## How much do $p_z$ and $d_{z^2}$ tip states enhance STM corrugation?

> Suppose the lateral contrast in a constant-current STM image comes from sample states at the boundary of the surface Brillouin zone, on top of a smooth background from zone-centre states. By what factor does the corrugation grow if the tip state is $p_z$ or $d_{z^2}$ instead of $s$? I would like to see where the factor comes from, and what it amounts to for a surface like Al(111) scanned with a W tip.

## Answer

Let $q$ be the length of the parallel wavevector of the zone-boundary states and $\kappa$ the decay constant of the zone-centre states. At equal tip height, and to first order in the contrast, the corrugation exceeds its $s$-wave value by

$$R_p=1+\frac{q^2}{\kappa^2},\qquad R_d=\left(1+\frac{3q^2}{2\kappa^2}\right)^2 .$$

For rows of spacing $a$, $q=\pi/a$. For the corner $\bar K$ of a hexagonal zone, $q=4\pi/(3a)$, with $a$ the nearest-neighbour spacing. The derivation finds the tunnelling matrix element for each tip state, applies it to the two groups of sample states, and then follows the contour of constant current.

### Premises and conventions

1. The $z$ axis points from the sample to the tip, and $\mathbf x$ is the lateral position. The tip state is centred at $\mathbf r_0=(\mathbf x_0,z_0)$.
2. Bias and temperature are low, so the tunnelling states lie at the Fermi level. In the gap the potential is flat and lies $\phi$ above that level. Sample and tip states there obey
$$(\nabla^2-\kappa^2)\psi=0,\qquad \kappa=\frac{\sqrt{2m\phi}}{\hbar}.$$
3. Tunnelling follows Bardeen's formula, with the integral taken over a plane in the gap:
$$M=\frac{\hbar^2}{2m}\int\left(\psi\,\frac{\partial\chi^*}{\partial z}-\chi^*\frac{\partial\psi}{\partial z}\right)d^2x .$$
Here $\psi$ is a state of the sample without the tip and $\chi$ a state of the tip without the sample. The overall phase of $M$ drops out of the current.
4. One tip state carries the current. On the plane it has the form of a single decaying spherical wave, of type $s$, $p_z$ or $d_{z^2}$.
5. The sample states that contribute lie at the zone centre or at the zone boundary. In each state the plane waves with the shortest parallel wavevector are kept.
6. The zone-boundary contribution to the current is small compared with the background, and the contour is calculated to first order in their ratio.

### Step 1: how a sample wave decays

Insert $\psi=e^{i\mathbf q\cdot\mathbf x}e^{-\gamma z}$ into the vacuum equation. The lateral derivatives give $-q^2$ and the vertical ones $\gamma^2$, so

$$\gamma=\sqrt{\kappa^2+q^2}.$$

A zone-centre wave has $q=0$ and decays with $\kappa$. A zone-boundary wave decays faster.

### Step 2: the $s$-wave tip

With $\rho=|\mathbf r-\mathbf r_0|$, the decaying spherical wave of $s$ type is

$$f=\frac{e^{-\kappa\rho}}{\kappa\rho}.$$

A constant prefactor would multiply the current of all sample states alike, so it is set to 1. Away from $\mathbf r_0$ this function obeys the vacuum equation. Near $\mathbf r_0$ it approaches $1/(\kappa\rho)$, and $\nabla^2(1/\rho)=-4\pi\delta(\mathbf r-\mathbf r_0)$. Continued mathematically into the tip, it therefore satisfies

$$(\nabla^2-\kappa^2)f=-\frac{4\pi}{\kappa}\,\delta(\mathbf r-\mathbf r_0).$$

Bardeen's integral needs the lateral transform $g(z)=\int f\,e^{i\mathbf q\cdot\mathbf x}\,d^2x$. Multiply the last equation by $e^{i\mathbf q\cdot\mathbf x}$ and integrate over the plane. Two partial integrations turn the lateral Laplacian into $-q^2$; the boundary terms vanish because $f$ falls exponentially. This leaves

$$g''-\gamma^2 g=-\frac{4\pi}{\kappa}\,e^{i\mathbf q\cdot\mathbf x_0}\,\delta(z-z_0).$$

The solution that decays on both sides is $g_0e^{-\gamma|z-z_0|}$. Its slope jumps by $-2\gamma g_0$ at $z_0$, and the delta function fixes that jump. Hence

$$g(z)=\frac{2\pi}{\kappa\gamma}\,e^{i\mathbf q\cdot\mathbf x_0}\,e^{-\gamma|z-z_0|}.$$

The integration plane lies below the tip centre, so there $g'=\gamma g$, while $\partial\psi/\partial z=-\gamma\psi$. The two terms in Bardeen's formula add:

$$M_s=\frac{\hbar^2}{2m}\,2\gamma\,e^{-\gamma z}g(z)=\frac{2\pi\hbar^2}{m\kappa}\,e^{i\mathbf q\cdot\mathbf x_0}e^{-\gamma z_0}=\frac{2\pi\hbar^2}{m\kappa}\,\psi(\mathbf r_0).$$

The height of the plane has cancelled, and so has the factor $\gamma$. An $s$-wave tip thus samples the wavefunction at its centre, with the same prefactor for every $q$.

### Step 3: $p_z$ and $d_{z^2}$ tips by differentiation

Let $\theta$ be the angle between $\mathbf r-\mathbf r_0$ and the $z$ axis. Primes on $f$ denote derivatives with respect to $\rho$. The first derivative

$$\chi_p=\frac1\kappa\frac{\partial f}{\partial z}=\frac{f'}{\kappa}\cos\theta$$

has the angular form of a $p_z$ state. For the second derivative,

$$\frac{\partial^2 f}{\partial z^2}=f''\cos^2\theta+\frac{f'}{\rho}\sin^2\theta .$$

This still contains an $s$ part. Away from the centre, $\kappa^2f=\nabla^2f=f''+2f'/\rho$. Subtracting one third of this gives

$$\frac{\partial^2 f}{\partial z^2}-\frac{\kappa^2}{3}f=\left(f''-\frac{f'}{\rho}\right)\left(\cos^2\theta-\frac13\right),$$

which has the angular form of $d_{z^2}$. The corresponding tip state is

$$\chi_d=\left(\frac1{\kappa^2}\frac{\partial^2}{\partial z^2}-\frac13\right)f .$$

Both $\chi_p$ and $\chi_d$ obey the vacuum equation on the plane, because derivatives of a solution are solutions.

Since $f$ depends on $z-z_0$, a derivative with respect to $z$ equals minus a derivative with respect to $z_0$. The latter can be taken outside Bardeen's integral, where neither $\psi$ nor the plane depends on $z_0$. Therefore

$$M_p=-\frac{2\pi\hbar^2}{m\kappa}\,\frac1\kappa\frac{\partial\psi}{\partial z}(\mathbf r_0),\qquad
M_d=\frac{2\pi\hbar^2}{m\kappa}\left(\frac1{\kappa^2}\frac{\partial^2\psi}{\partial z^2}-\frac{\psi}{3}\right)(\mathbf r_0).$$

For a sample state whose waves share one decay constant $\gamma$, each derivative gives $-\gamma$. All three cases then read

$$M=\frac{2\pi\hbar^2}{m\kappa}\,t(\gamma)\,\psi(\mathbf r_0),$$

| Tip state | $t(\gamma)$ | $t(\kappa)$, zone centre |
|---|---|---|
| $s$ | $1$ | $1$ |
| $p_z$ | $\gamma/\kappa$ | $1$ |
| $d_{z^2}$ | $\gamma^2/\kappa^2-1/3$ | $2/3$ |

The enhancement has its origin here: $p_z$ and $d_{z^2}$ tips give more weight to waves that decay faster, and the zone-boundary waves do.

### Step 4: the zone-boundary states

**Rows.** For spacing $a$, the waves $e^{i\pi x/a}$ and $e^{-i\pi x/a}$ differ by the reciprocal lattice vector $2\pi/a$ and have equal length $q=\pi/a$. Take the standing wave with maxima on the rows:

$$\psi\propto\cos\left(\frac{\pi x}{a}\right)e^{-\gamma z},\qquad |\psi|^2\propto F(\mathbf x)\,e^{-2\gamma z},\qquad F=\cos^2\left(\frac{\pi x}{a}\right).$$

**Hexagonal surface.** Choose lattice vectors $\mathbf a_1=a(1,0)$ and $\mathbf a_2=a(1/2,\sqrt3/2)$. The condition $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$ gives

$$\mathbf b_1=\frac{2\pi}{a}\left(1,-\frac1{\sqrt3}\right),\qquad \mathbf b_2=\frac{2\pi}{a}\left(0,\frac2{\sqrt3}\right).$$

A zone corner is equidistant from the origin and two neighbouring shortest reciprocal lattice vectors, here $\mathbf b_1$ and $\mathbf b_1+\mathbf b_2$. That point is

$$\mathbf K_1=\frac{2\mathbf b_1+\mathbf b_2}{3}=\left(\frac{4\pi}{3a},0\right).$$

Its equivalents $\mathbf K_2=\mathbf K_1-\mathbf b_1$ and $\mathbf K_3=\mathbf K_1-\mathbf b_1-\mathbf b_2$ are $(2\pi/a)(-1/3,\pm1/\sqrt3)$. All three have length

$$q=\frac{4\pi}{3a},$$

so the three waves share one $\gamma$. Take the combination in which they are in phase at the atoms:

$$F(\mathbf x)=\left|\frac13\sum_{j=1}^3e^{i\mathbf K_j\cdot\mathbf x}\right|^2
=\frac{3+2\cos(\mathbf b_1\cdot\mathbf x)+2\cos(\mathbf b_2\cdot\mathbf x)+2\cos[(\mathbf b_1+\mathbf b_2)\cdot\mathbf x]}{9}.$$

This equals 1 on an atom. At the hollow site $(0,a/\sqrt3)$ the three phases are $0$, $2\pi/3$ and $-2\pi/3$, so $F=0$. The opposite corner of the zone has the complex conjugate state and the same $F$.

In both geometries $F$ runs from 0 to 1, and the lateral pattern separates from the vertical decay.

### Step 5: from current to corrugation

Different sample states contribute to the current through $|M|^2$, without interference between them. From here on, $z$ denotes the height of the tip centre. Up to a common factor,

$$I(\mathbf x,z)=A\,t(\kappa)^2e^{-2\kappa z}+B\,t(\gamma)^2F(\mathbf x)\,e^{-2\gamma z}.$$

$A$ and $B$ are the summed densities at the Fermi level of the zone-centre and zone-boundary states, extrapolated to the reference plane $z=0$; $B$ is taken at a maximum of $F$. Both belong to the sample and do not depend on the tip state.

Let the background alone reach the set current at height $\bar z$, and write the contour as $z=\bar z+\zeta(\mathbf x)$. Dividing by the set current gives

$$e^{-2\kappa\zeta}+\varepsilon F(\mathbf x)e^{-2\gamma\zeta}=1,\qquad
\varepsilon=\frac BA\,\frac{t(\gamma)^2}{t(\kappa)^2}\,e^{-2(\gamma-\kappa)\bar z}.$$

For small $\varepsilon$, $\zeta$ is of order $\varepsilon$. To first order the equation becomes $1-2\kappa\zeta+\varepsilon F=1$, and so

$$\zeta(\mathbf x)=\frac{\varepsilon F(\mathbf x)}{2\kappa},\qquad
\Delta z=\zeta_{\max}-\zeta_{\min}=\frac{\varepsilon}{2\kappa}.$$

### Step 6: the enhancement factors

Compare two tips at the same $\bar z$. The factors $B/A$, $e^{-2(\gamma-\kappa)\bar z}$ and $1/(2\kappa)$ cancel. Since $t=1$ for the $s$ wave,

$$R=\frac{\Delta z}{\Delta z_s}=\frac{t(\gamma)^2}{t(\kappa)^2}.$$

With $\gamma^2=\kappa^2+q^2$, the $p_z$ tip gives

$$R_p=\frac{\gamma^2}{\kappa^2}=1+\frac{q^2}{\kappa^2},$$

and the $d_{z^2}$ tip gives

$$R_d=\left(\frac{\gamma^2/\kappa^2-1/3}{2/3}\right)^2
=\left(\frac{2/3+q^2/\kappa^2}{2/3}\right)^2
=\left(1+\frac{3q^2}{2\kappa^2}\right)^2 .$$

The factors do not depend on $\bar z$. The corrugation itself falls as $e^{-2(\gamma-\kappa)\bar z}$ for each of the three tips.

How fast do the two enhancement factors grow as the zone-boundary wavevector becomes longer relative to $\kappa$? The plot shows $R_p$ and $R_d$ against $q/\kappa$, the only parameter on which they depend. Both start from 1, but at $q/\kappa=2$ the $p_z$ tip has gained only a factor of 5, the $d_{z^2}$ tip one of 49.

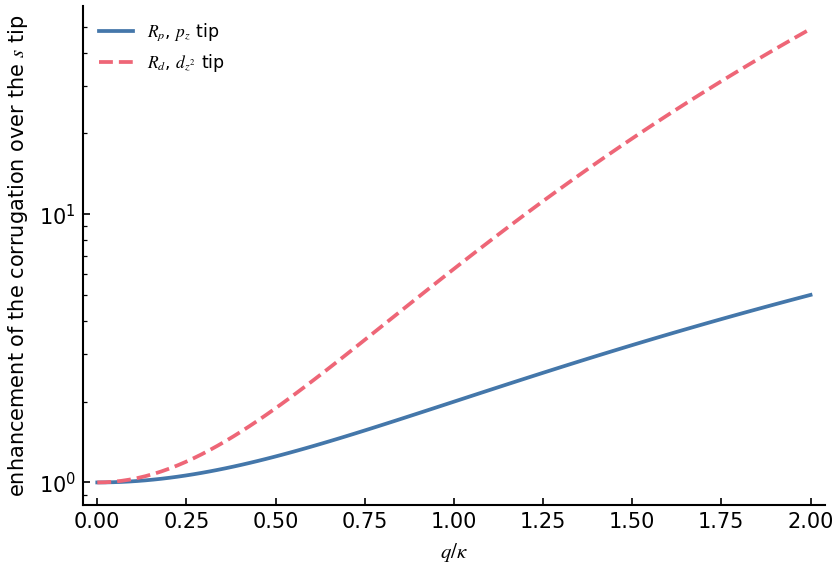

### Numerical illustration: a model of Al(111) and a W tip

Aluminium is fcc (listed by D. N. Blaschke), and a (111) plane of an fcc crystal is a triangular lattice, so the $\bar K$ result applies. The model uses an assumed nearest-neighbour spacing $a$ of 0.29 nm and an assumed barrier height $\phi$ of 3.5 eV. The W tip is represented by an assumed single $d_{z^2}$ state. The sample states are those of premise 5, with the in-phase combination at $\bar K$.

The wavevectors and decay constants are

- $\kappa$ = 9.58 nm⁻¹,
- $q=4\pi/(3a)$ = 14.4 nm⁻¹,
- $\gamma$ = 17.3 nm⁻¹.

They give $q^2/\kappa^2$ = 2.27, and hence

- $R_p$ = 3.27,
- $R_d$ = 19.4.

To turn the factor into heights, assume a density ratio $B/A$ of 1 and a tip height $\bar z$ of 0.5 nm. The first-order corrugation is then 2.25 × 10⁻⁴ Å for the $s$ tip and 0.00436 Å for the $d_{z^2}$ tip. The small parameter $\varepsilon$ for the $d_{z^2}$ tip is 0.00836. Solving the full contour equation of Step 5 numerically for both tips gives a corrugation ratio of 19.2, within 2 percent of $R_d$.

In this model, replacing the $s$ state by a $d_{z^2}$ state therefore raises the corrugation by a factor of 19.4.